A thermal distribution carries its temperature in its shape, and a curve of known temperature can serve as the ruler. Take a model bond with a Morse energy $V(x)$, whose atoms move classically in thermal equilibrium. Here $x$ is the elongation from the energy minimum, where $V=0$. Divided by its peak value, the probability density is

$$p(x)=e^{-V(x)/k_BT},\qquad\text{so}\qquad -\ln p(x)=\frac{V(x)}{k_BT}.$$

On a logarithmic axis, the drop below the peak is therefore the energy itself, measured in units of $k_BT$.

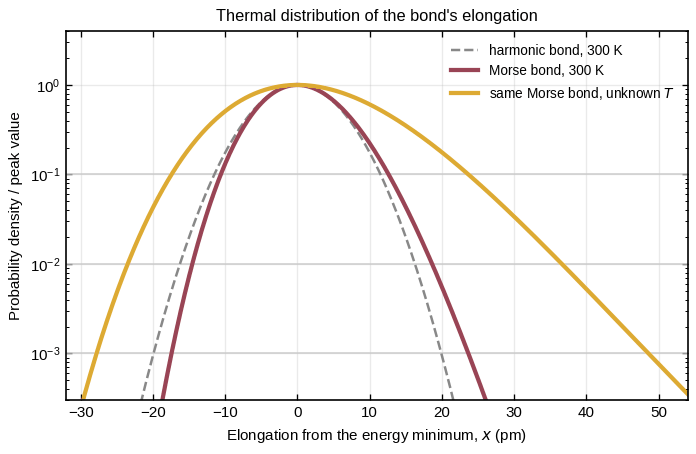

Start where the dark red curve, at 300 K, meets the $10^{-3}$ line on the stretched side. It has fallen three decades. Go straight up to the yellow curve and count how many decades it has fallen at the same elongation. Both drops measure the same energy $V(x)$, so it cancels from their ratio:

$$\frac{T}{300\ \mathrm{K}}=\frac{\text{drop of the dark red curve}}{\text{drop of the yellow curve}}.$$

The count gives $T=900$ K. The compressed side gives the same ratio, although the wall there is much steeper. Neither the depth of the well nor its stiffness was needed.

Comparing widths instead requires knowledge of the well. In a harmonic bond, such as the dashed one, the displacement at a fixed height grows as $\sqrt T$. Apply that rule to the Morse curves along the $10^{-3}$ line. On the stretched side, the displacement grows from about 23.5 to 48.5 pm, which would imply $300\times(48.5/23.5)^2\approx1300$ K. On the compressed side, it grows from about 17.5 to 28 pm, implying only about 770 K. One distribution cannot have two temperatures; the disagreement exposes the anharmonicity of the bond.

Vertical distances thus compare temperatures, while horizontal ones mix temperature with the shape of the well. The vertical method works for any classical coordinate whose probability density is simply proportional to $e^{-V/k_BT}$, with the same $V$ at both temperatures.